# Cauchy moments and Padé bounds on the dynamic polarisability

## 1. Premises and conventions

- Atomic units: $\hbar=m_e=e=4\pi\varepsilon_0=1$. Frequencies are in $E_h/\hbar$, polarisabilities in $e^2a_0^2/E_h$.
- The molecule has $N$ electrons, fixed nuclei and the nonrelativistic Hamiltonian $H=\sum_i p_i^2/2+V$, where $V$ depends on positions alone.
- The ground state $|0\rangle$ is normalised and nondegenerate. The excited states $|j\rangle$ have $\omega_j=E_j-E_0\ge\omega_1>0$. They form a complete set with $|0\rangle$; a sum over $j$ includes the integral over the continuum.
- $\omega$ is a real frequency, $iw$ with $w\ge 0$ an imaginary one. We set $z=w^2$.
- $[L/M]$ denotes a ratio of polynomials of degrees at most $L$ and $M$, with denominator nonzero at the origin, whose Taylor series agrees with that of the function through order $L+M$.

## 2. Polarisability as a sum over states

Apply a field $\mathcal E\cos\omega t$ along axis $a$, with $0\le\omega<\omega_1$. The perturbation is $-\mu_a\mathcal E\cos\omega t$. Write the state to first order as

$$|\psi\rangle=e^{-iE_0t}\Big(|0\rangle+c_0|0\rangle+\sum_j c_j(t)|j\rangle\Big).$$

Projecting the Schrödinger equation on $|j\rangle$ gives

$$i\dot c_j=\omega_jc_j-\mathcal E\langle j|\mu_a|0\rangle\cos\omega t.$$

Its driven solution, found by matching the coefficients of $e^{\mp i\omega t}$, is

$$c_j=\frac{\mathcal E\langle j|\mu_a|0\rangle}{2}\left[\frac{e^{-i\omega t}}{\omega_j-\omega}+\frac{e^{i\omega t}}{\omega_j+\omega}\right].$$

Normalisation to first order makes $c_0$ imaginary, so $c_0$ does not change the dipole at this order. The induced dipole is

$$2\,\mathrm{Re}\sum_j\langle0|\mu_a|j\rangle c_j=\mathcal E\cos\omega t\sum_j\frac{2\omega_j|\langle j|\mu_a|0\rangle|^2}{\omega_j^2-\omega^2}.$$

The factor multiplying the field is $\alpha_{aa}(\omega)$. Average over the three axes and define the oscillator strengths

$$f_j=\frac{2\omega_j}{3}\sum_{a=x,y,z}|\langle j|\mu_a|0\rangle|^2\ \ge 0.$$

The mean polarisability is then

$$\alpha(\omega)=\sum_j\frac{f_j}{\omega_j^2-\omega^2},\qquad \alpha(iw)=\sum_j\frac{f_j}{\omega_j^2+w^2}. \tag{1}$$

The second form is the continuation $\omega^2\to-w^2$.

## 3. The sum of the strengths

Let $X=\sum_i x_i$ and $P=\sum_i p_{x,i}$. Since $V$ commutes with $X$,

$$[H,X]=-iP,\qquad [X,[H,X]]=-i[X,P]=N.$$

Expanding the double commutator in the ground state gives

$$\langle0|[X,[H,X]]|0\rangle=2\langle0|X(H-E_0)X|0\rangle=\sum_j2\omega_j|\langle j|X|0\rangle|^2.$$

The electronic dipole component is $-X$, and the nuclear part is a constant without matrix elements between $|0\rangle$ and $|j\rangle$. Each axis therefore contributes $N$ to $\sum_j2\omega_j|\langle j|\mu_a|0\rangle|^2$. The average is

$$\sum_jf_j=N. \tag{2}$$

## 4. Cauchy moments

Define $S(k)=\sum_jf_j\omega_j^k$. Equation (2) reads $S(0)=N$. For $k\le0$ the moments are finite, because $\omega_j^k\le\omega_1^k$.

For $|\omega|<\omega_1$, expand each term of (1) as a geometric series:

$$\frac{f_j}{\omega_j^2-\omega^2}=\sum_{k=0}^\infty\frac{f_j\,\omega^{2k}}{\omega_j^{2k+2}}.$$

All terms are nonnegative for real $\omega$, so the sums may be exchanged:

$$\alpha(\omega)=\sum_{k=0}^\infty S(-2k-2)\,\omega^{2k}. \tag{3}$$

On the imaginary axis the same coefficients alternate in sign:

$$\alpha(iw)=\sum_{k=0}^\infty(-1)^kS(-2k-2)\,w^{2k},\qquad w<\omega_1.$$

To go beyond this interval, put $t_j=1/\omega_j^2$ and place the weight $f_j/\omega_j^2$ at $t_j$. This defines a positive measure $d\mu(t)$ on $(0,T]$, $T=1/\omega_1^2$, with moments

$$\mu_k=\int t^k\,d\mu(t)=S(-2k-2).$$

Since $f_j/(\omega_j^2+z)=(f_j/\omega_j^2)/(1+zt_j)$,

$$\alpha(iw)=F(z)=\int\frac{d\mu(t)}{1+zt},\qquad z=w^2\ge0. \tag{4}$$

This is a Stieltjes function. Assume from here on that more than $n$ distinct transition frequencies carry nonzero strength.

## 5. Lower bound: $[n-1/n]$

Let $p(t)=\sum_{i=0}^{n-1}c_it^i$ be a real trial polynomial. Expanding a square gives

$$\int(1+zt)\Big(\frac1{1+zt}-p\Big)^2d\mu=F(z)-J(p), \tag{5}$$

$$J(p)=2\int p\,d\mu-\int(1+zt)p^2\,d\mu.$$

The left side of (5) is nonnegative, so $F(z)\ge J(p)$ for each $p$.

Now find the best trial polynomial. With indices $i,k=0,\dots,n-1$, define

$$(H_m)_{ik}=\mu_{i+k+m},\qquad (v_m)_i=\mu_{i+m}.$$

Then

$$J=2c^{\mathsf T}v_0-c^{\mathsf T}(H_0+zH_1)c.$$

The matrices $H_0$, $H_1$ and $H_2$ are positive definite: $c^{\mathsf T}H_mc=\int t^mp^2d\mu$, and a nonzero $p$ of degree at most $n-1$ cannot vanish at more than $n-1$ points. Completing the square puts the maximum at $c=(H_0+zH_1)^{-1}v_0$. Its value is

$$L_n(z)=v_0^{\mathsf T}(H_0+zH_1)^{-1}v_0\le F(z). \tag{6}$$

**$L_n$ is the Padé approximant.** By Cramer's rule, $L_n$ has the denominator $\det(H_0+zH_1)$, of degree $n$, and a numerator of degree at most $n-1$. The denominator is $\det H_0>0$ at $z=0$.

For the order of contact, insert into (5) the truncated geometric series

$$p(t)=\sum_{k=0}^{n-1}(-zt)^k,\qquad \frac1{1+zt}-p(t)=\frac{(-zt)^n}{1+zt}.$$

The optimal $p$ leaves an error no larger than this trial does:

$$0\le F(z)-L_n(z)\le z^{2n}\int\frac{t^{2n}}{1+zt}\,d\mu\le\mu_{2n}z^{2n}. \tag{7}$$

Both $F$ and $L_n$ are analytic at $z=0$. Equation (7) thus makes their Taylor coefficients agree through order $2n-1$, as $[n-1/n]$ requires.

The approximant is unique. If $P/Q$ and $P'/Q'$ both qualify, $PQ'-P'Q$ has degree at most $2n-1$ but starts at order $z^{2n}$ or later; it is zero.

**Strictness.** Equality in (6) at $z>0$ would require $(1+zt)p(t)-1=0$ at every support point. This polynomial has degree at most $n$ and equals $-1$ at $t=-1/z$, so it has at most $n$ zeros. More than $n$ support points make the inequality strict.

## 6. Upper bound: $[n/n]$

Use $1/(1+zt)=1-zt/(1+zt)$ in (4):

$$F(z)=\mu_0-zG(z),\qquad G(z)=\int\frac{t\,d\mu(t)}{1+zt}.$$

$G$ is a Stieltjes function of the positive measure $t\,d\mu$, whose moments are $\mu_{k+1}$. Section 5 applies with each moment index raised by one. The lower bound on $G$ becomes an upper bound on $F$:

$$F(z)\le U_n(z)=\mu_0-z\,v_1^{\mathsf T}(H_1+zH_2)^{-1}v_1. \tag{8}$$

Equation (7), shifted in the same way and multiplied by $z$, gives

$$0\le U_n(z)-F(z)\le\mu_{2n+1}z^{2n+1}.$$

The numerator and denominator of $U_n$ have degrees at most $n$, and the denominator at $z=0$ is $\det H_1>0$. The Taylor coefficients agree through order $2n$. By the same uniqueness argument, $U_n=[n/n]$.

Together, for all $w>0$,

$$\boxed{[n-1/n](w^2)<\alpha(iw)<[n/n](w^2).} \tag{9}$$

The substitution $z=-\omega^2$ preserves polynomial degrees and order of contact. These are therefore the approximants of series (3) in the variable $\omega^2$, evaluated at $\omega^2=-w^2$.

**Monotonicity and convergence.** Raising $n$ enlarges the set of trial polynomials, so $L_n$ does not decrease and $U_n$ does not increase. Suppose the measure has infinitely many support points. By the Weierstrass theorem, polynomials approximate $1/(1+zt)$ on $[0,T]$ with maximum error $\epsilon_n\to0$. From (5),

$$F-L_n\le(1+zT)\mu_0\epsilon_n^2,\qquad U_n-F\le z(1+zT)\mu_1\epsilon_n^2.$$

Both sequences converge to $\alpha(iw)$ for every fixed $w$, including $w\ge\omega_1$.

## 7. The first two orders

For $n=1$ the matrices are numbers:

$$\frac{S(-2)}{1+w^2S(-4)/S(-2)}\le\alpha(iw)\le S(-2)-\frac{w^2S(-4)^2}{S(-4)+w^2S(-6)}. \tag{10}$$

For $n=2$, inversion of the two-by-two matrix in (6) gives

$$L_2=\frac{\mu_0D+z(\mu_0^2\mu_3-2\mu_0\mu_1\mu_2+\mu_1^3)}{D+z(\mu_0\mu_3-\mu_1\mu_2)+z^2(\mu_1\mu_3-\mu_2^2)},\qquad D=\mu_0\mu_2-\mu_1^2. \tag{11}$$

The upper bound is $U_2=\mu_0-z\widetilde L_2$, where $\widetilde L_2$ is (11) with every $\mu_k$ replaced by $\mu_{k+1}$.

## 8. High imaginary frequency

Multiply (1) by $w^2$:

$$w^2\alpha(iw)=\sum_jf_j\frac{w^2}{\omega_j^2+w^2}.$$

Each term lies between $0$ and $f_j$, and tends to $f_j$ as $w\to\infty$. Since $\sum_jf_j=N$ is finite, dominated convergence gives

$$w^2\alpha(iw)\to N,\qquad\text{that is}\qquad \alpha(iw)\sim\frac N{w^2}. \tag{12}$$

The lower approximants also fall as $w^{-2}$, with coefficient

$$N_n=\lim_{z\to\infty}zL_n(z)=v_0^{\mathsf T}H_1^{-1}v_0\le N.$$

The inequality follows from (6) and (12). For $n=1$ it reads $S(-2)^2/S(-4)\le N$.

The upper approximants tend to the constant $\mu_0-v_1^{\mathsf T}H_2^{-1}v_1$. This is the minimum of $\int(1-tp)^2d\mu$ over the trial polynomials. It is positive, because $1-tp(t)$ is a nonzero polynomial of degree at most $n$ and cannot vanish at more than $n$ support points. Thus $[n/n]$ does not have the tail (12).

The electron number repairs the upper tail. Let $d\nu$ place the weight $f_j$ at $t_j$. Its first two moments are $N$ and $S(-2)$, and

$$z\alpha(iw)=\int\frac{zt}{1+zt}\,d\nu=N-\int\frac{d\nu}{1+zt}.$$

Apply the lower bound with $n=1$ to the last integral, which is at least $N^2/[N+zS(-2)]$. Hence

$$\alpha(iw)\le U_N=\frac1z\left[N-\frac{N^2}{N+zS(-2)}\right]=\frac{S(-2)}{1+w^2S(-2)/N}. \tag{13}$$

This bound equals $S(-2)$ at $w=0$ and has the limit $w^2U_N\to N$.

## 9. Illustration: a model with the electron count of CH$_4$

CH$_4$ has $N=6+4=10$ electrons. Take a model molecule with this $N$ and five discrete lines whose frequencies and strengths are assumed. The results belong to this model.

| Line | assumed $\omega_j$ | assumed $f_j$ |
|---|---:|---:|
| 1 | 0.4 | 1.2 |
| 2 | 0.6 | 3.0 |
| 3 | 1.0 | 2.5 |
| 4 | 2.0 | 1.6 |
| 5 | 11.0 | 1.7 |

The strengths add up to 10, as (2) demands. The moments, in atomic units, are

| $S(-2)$ | $S(-4)$ | $S(-6)$ | $S(-8)$ | $S(-10)$ |
|---:|---:|---:|---:|---:|
| 18.747 | 72.623 | 359.79 | 2012.2 | 11943 |

Insert them into (10), (11) and (13), and compare with the direct sum (1):

| $w$ | $[0/1]$ | $[1/2]$ | $\alpha(iw)$ | $[2/2]$ | $[1/1]$ | $U_N$ |
|---:|---:|---:|---:|---:|---:|---:|
| 0.3 | 13.9010 | 14.1626 | 14.1655 | 14.1658 | 14.2269 | 16.0409 |
| 0.6 | 7.8292 | 8.6295 | 8.6936 | 8.7156 | 9.3549 | 11.1931 |
| 3.0 | 0.5227 | 0.7017 | 0.8377 | 1.5481 | 4.4102 | 1.0489 |

In each row the direct sum lies between $[1/2]$ and $[2/2]$, and these lie inside the interval from $[0/1]$ to $[1/1]$.

The last two rows have $w>\omega_1$. There the power series diverges: the first line alone contributes $f_1\omega_1^{-2}(w/\omega_1)^{2k}$ to the magnitude of term $k$, which grows with $k$. The approximants built from the same coefficients still bound $\alpha(iw)$. At $w=$ 0.6 the width $[2/2]-[1/2]$ is 0.99 percent of $\alpha(iw)$.

At $w=$ 3.0 the bound $U_N$ is lower than both $[1/1]$ and $[2/2]$. The tail coefficients of the lower approximants are $N_1=$ 4.84 and $N_2=$ 6.63, which rise towards $N=10$ without exceeding it.

The plot below shows $\alpha(iw)$ and its five bounds against $w$ for the model's fixed lines and strengths, with the convergence limit of the power series marked at $\omega_1=$ 0.4. At high $w$ the upper approximants $[1/1]$ and $[2/2]$ level off, whereas the lower approximants fall in parallel with $\alpha(iw)$ and $U_N$ merges with it.

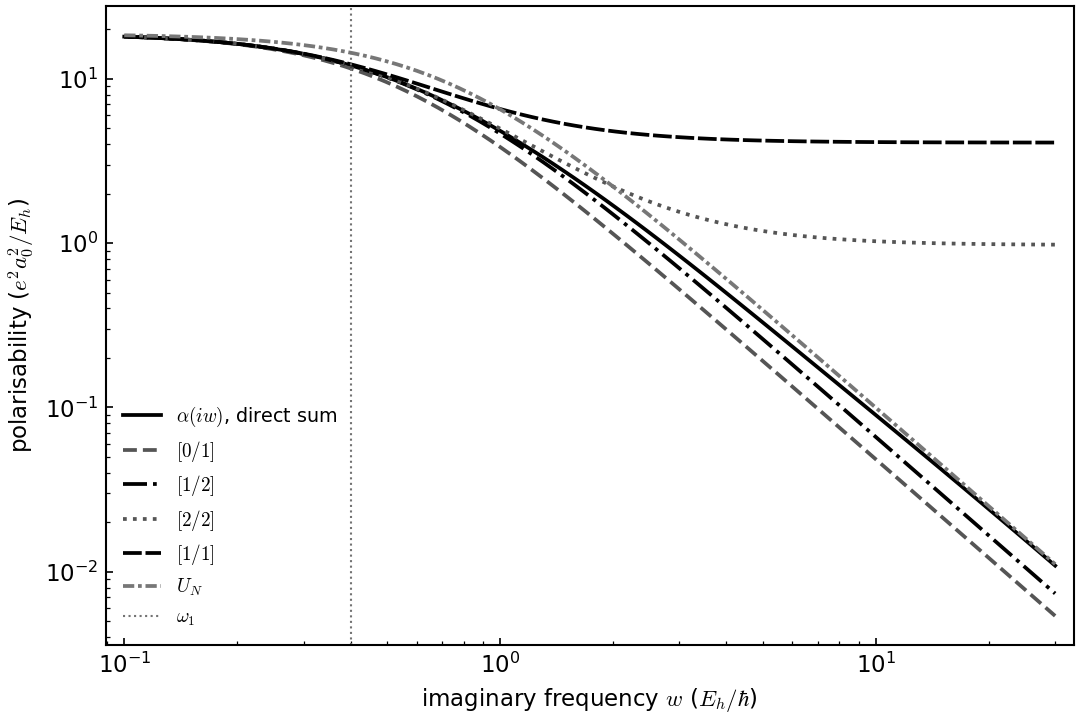

